Residual void with a condensable filling gas

In ultraviolet imprint, liquid resist can trap gas in a template cavity. If part of this gas condenses under pressure, the remaining void can be smaller than Boyle's law gives for a gas that stays dry. This page derives the final gas volume for a mixture of condensable vapour and air.

Symbols and conventions

All pressures are absolute, and y is a mole fraction with 0 < y < 1.

p₀, V₀: pressure and volume of the gas when the cavity is sealed
P, V: pressure and volume of the gas at the end
T: temperature, the same at the start and the end
y: mole fraction of air in the sealed gas
pₛ: saturation pressure of the pure vapour at T
n: total amount of substance sealed in, in moles
nₐ = yn: amount of air
Nᵥ = (1 − y)n: total amount of condensable substance
nᵥ: amount of that substance still in the gas at the end
R: gas constant

P is the pressure inside the void. Any capillary contribution from the resist meniscus is already contained in it.

Premises

1. The cavity is closed. No gas leaves through the template, and neither air nor vapour dissolves in the resist.
2. The gas is an ideal mixture, so each component i has partial pressure pᵢ = xᵢP, where xᵢ is its mole fraction in the gas.
3. Air does not condense, and it does not dissolve in the condensate. The condensate is therefore a pure liquid.
4. The molar volume of the condensate is set to zero. A later section replaces this premise by a finite value.
5. Surface energies of the condensate are left out of the free energy.
6. The sealed gas contains no liquid at the start, which requires (1 − y)p₀ ≤ pₛ.
7. The final state is in equilibrium at fixed T and P.

Step 1. Count the sealed gas

The ideal gas law at sealing gives

n = p₀V₀/(RT), and therefore nₐ = y p₀V₀/(RT).   (1)

By premises 1 and 3, nₐ is also the amount of air in the gas at the end.

Step 2. The branch without condensation

If all the vapour stays in the gas, the amount of gas is still n. Then PV = nRT = p₀V₀, and

V/V₀ = p₀/P.   (2)

This is Boyle's law. The composition y does not enter it.

Step 3. Decide when liquid forms

At fixed T and P, equilibrium is the minimum of the Gibbs energy G. The one free variable is nᵥ, which lies between 0 and Nᵥ. The remainder, Nᵥ − nᵥ, is liquid:

G(nᵥ) = nₐμₐ + nᵥμᵥ + (Nᵥ − nᵥ)μₗ.   (3)

For the ideal gas components, with a reference pressure p°,

μₐ = μₐ° + RT ln[nₐP/((nₐ + nᵥ)p°)],
μᵥ = μᵥ° + RT ln[nᵥP/((nₐ + nᵥ)p°)].   (4)

Pure vapour and pure liquid coexist at pₛ, so their chemical potentials are equal there. At constant temperature, the chemical potential of the liquid changes with pressure as dμₗ = vₗ dP, where vₗ is its molar volume. With vₗ = 0 it keeps its coexistence value at every pressure:

μₗ = μᵥ° + RT ln(pₛ/p°).   (5)

Now differentiate (3) with respect to nᵥ. The explicit factors nᵥ and Nᵥ − nᵥ give μᵥ − μₗ. The logarithms in (4) also depend on nᵥ, and they contribute

RT { −nₐ/(nₐ + nᵥ) + nᵥ[1/nᵥ − 1/(nₐ + nᵥ)] } = RT { 1 − (nₐ + nᵥ)/(nₐ + nᵥ) } = 0.

What remains is

dG/dnᵥ = μᵥ − μₗ = RT ln[ nᵥP/((nₐ + nᵥ)pₛ) ].   (6)

A second differentiation gives

d²G/dnᵥ² = RT [1/nᵥ − 1/(nₐ + nᵥ)] = RT nₐ/[nᵥ(nₐ + nᵥ)] > 0.   (7)

The slope of G therefore rises steadily with nᵥ. It starts at −∞ for nᵥ → 0. At the upper end, nᵥ = Nᵥ, the vapour mole fraction is 1 − y and the slope equals RT ln[(1 − y)P/pₛ]. Two cases follow.

Case A: (1 − y)P ≤ pₛ. The slope is negative for every nᵥ below Nᵥ. The minimum lies at nᵥ = Nᵥ, no liquid forms, and (2) holds.

Case B: (1 − y)P > pₛ. The slope changes sign once inside the interval. The minimum lies at that point, where (6) vanishes:

nᵥP/(nₐ + nᵥ) = pₛ.   (8)

The left side is the partial pressure of the vapour. Liquid is present, and the vapour is held at its saturation pressure.

The two cases meet at the threshold pressure

P* = pₛ/(1 − y).   (9)

Because 1 − y is less than 1, P* lies above pₛ. The air dilutes the vapour, so the total pressure has to exceed pₛ before condensation begins.

Step 4. Find the volume on the condensing branch

In case B the partial pressures add up to P, and the vapour supplies pₛ. The air therefore has partial pressure P − pₛ. This is positive, since P > P* > pₛ. The ideal gas law for the air alone reads

(P − pₛ)V = nₐRT.

Inserting nₐ from (1) gives y p₀V₀ on the right, and hence

V/V₀ = y p₀/(P − pₛ)   for (1 − y)P > pₛ.   (10)

This is the residual void. The air is compressed as if it were alone in the void at pressure P − pₛ.

Step 5. Check the result and draw consequences

Continuity. At P = P*, the difference P* − pₛ equals y pₛ/(1 − y). Equation (10) then gives V/V₀ = (1 − y)p₀/pₛ = p₀/P*, which is the value from (2). The volume does not jump.

Slope. On the dry branch, d ln V/d ln P = −1. On the condensing branch it is −P/(P − pₛ), which equals −1/y at the threshold. The smaller the air fraction, the more steeply the void collapses once condensation begins.

Gain over a dry gas. Dividing (10) by (2) gives the ratio yP/(P − pₛ). It is below 1 when yP < P − pₛ, which is the condensation condition (1 − y)P > pₛ again. Condensation thus reduces the void throughout case B.

Little air. At fixed P > pₛ, the void volume in (10) tends to zero in proportion to y as y → 0. Within these premises, the air prevents complete filling.

Condensed fraction. From (8), nᵥ = nₐpₛ/(P − pₛ). The fraction of the condensable substance that has become liquid is

c = 1 − nᵥ/Nᵥ = 1 − y pₛ/[(1 − y)(P − pₛ)].   (11)

It is zero at P* and tends to 1 for large P.

Pressure for a target. Solving (10) for the pressure that leaves a chosen void fraction f gives

P = pₛ + y p₀/f,   (12)

provided that f < (1 − y)p₀/pₛ, so that the solution lies on the condensing branch.

Step 6. Give the condensate a volume

Equation (10) counts gas. The condensate also occupies space that the resist does not fill. To include it, replace premise 4 by an incompressible liquid of constant molar volume vₗ at the same pressure P as the gas. Integrating dμₗ = vₗ dP from pₛ to P adds vₗ(P − pₛ) to (5). The slope (6) is lowered by the same constant, so the argument of step 3 carries over with pₛ replaced by

p′ = pₛ exp[vₗ(P − pₛ)/(RT)].   (13)

Liquid is present when (1 − y)P > p′. The gas volume is then V₀ y p₀/(P − p′), and the amount of vapour left is nₐp′/(P − p′). The amount of liquid is Nᵥ minus this. Adding gas and liquid volumes, with n from (1), gives the volume U not filled by resist:

U/V₀ = y p₀/(P − p′) + (vₗp₀/(RT)) [1 − y − y p′/(P − p′)].   (14)

For vₗ → 0, p′ tends to pₛ, the second term vanishes and (14) returns to (10).

Numerical illustration: a model vapour with 10 mole percent air

The cavity is sealed at p₀ = 100 kPa and T = 296 K. The final gas pressure is P = 500 kPa. The model vapour has an assumed saturation pressure pₛ = 150 kPa and an assumed liquid molar volume vₗ = 100 cm³/mol. The results below belong to this model.

Start: the vapour's partial pressure at sealing is (1 − y)p₀ = 90 kPa. This is below pₛ, so the sealed gas is free of liquid.

Threshold: equation (9) gives P* = 167 kPa. The final pressure is higher, so (10) applies.

Void: the air ends at a partial pressure P − pₛ = 350 kPa, and

V/V₀ = y p₀/(P − pₛ) = 0.0286, or 2.86 percent of the sealed volume.

Comparison: a gas that stays dry would keep p₀/P = 20.0 percent. Condensation reduces the gas volume to 0.143 times that value. By (11), 95.2 percent of the condensable substance is then liquid.

The final gas pressure P is varied in the plot of V/V₀ for this mixture and for a gas that stays dry, with y = 10 percent, p₀ = 100 kPa and pₛ = 150 kPa held fixed and the condensate volume set to zero. The two curves coincide up to P* = 167 kPa. There the mixture's curve bends sharply downward, and beyond it the void stays smaller than that of the dry gas.

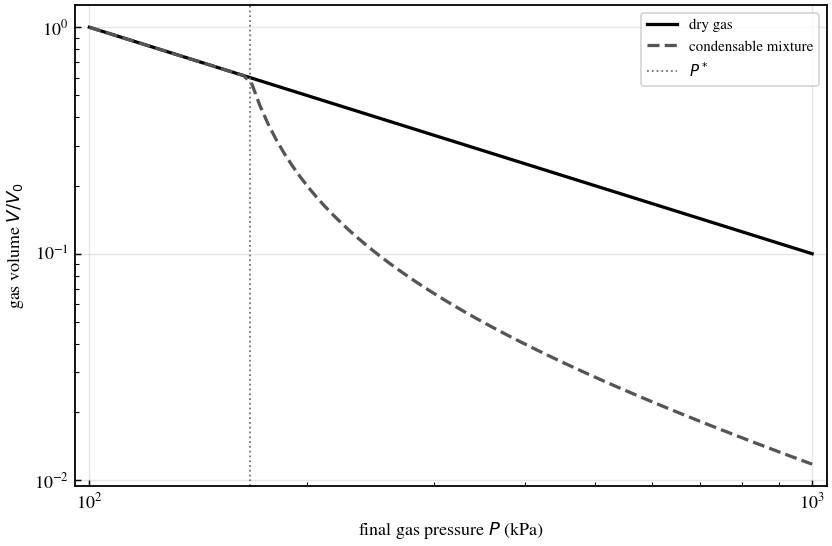

Condensate: equation (13) gives p′ = 152.1 kPa, and (14) gives U/V₀ = 3.22 percent. The space without resist is larger than the gas volume from (10) by 13 percent of the latter.

Target: with the condensate volume again set to zero, (12) requires P = 1150 kPa to reduce the void to 1 percent of V₀. A gas that stays dry would require p₀/f = 1.00 × 10⁴ kPa.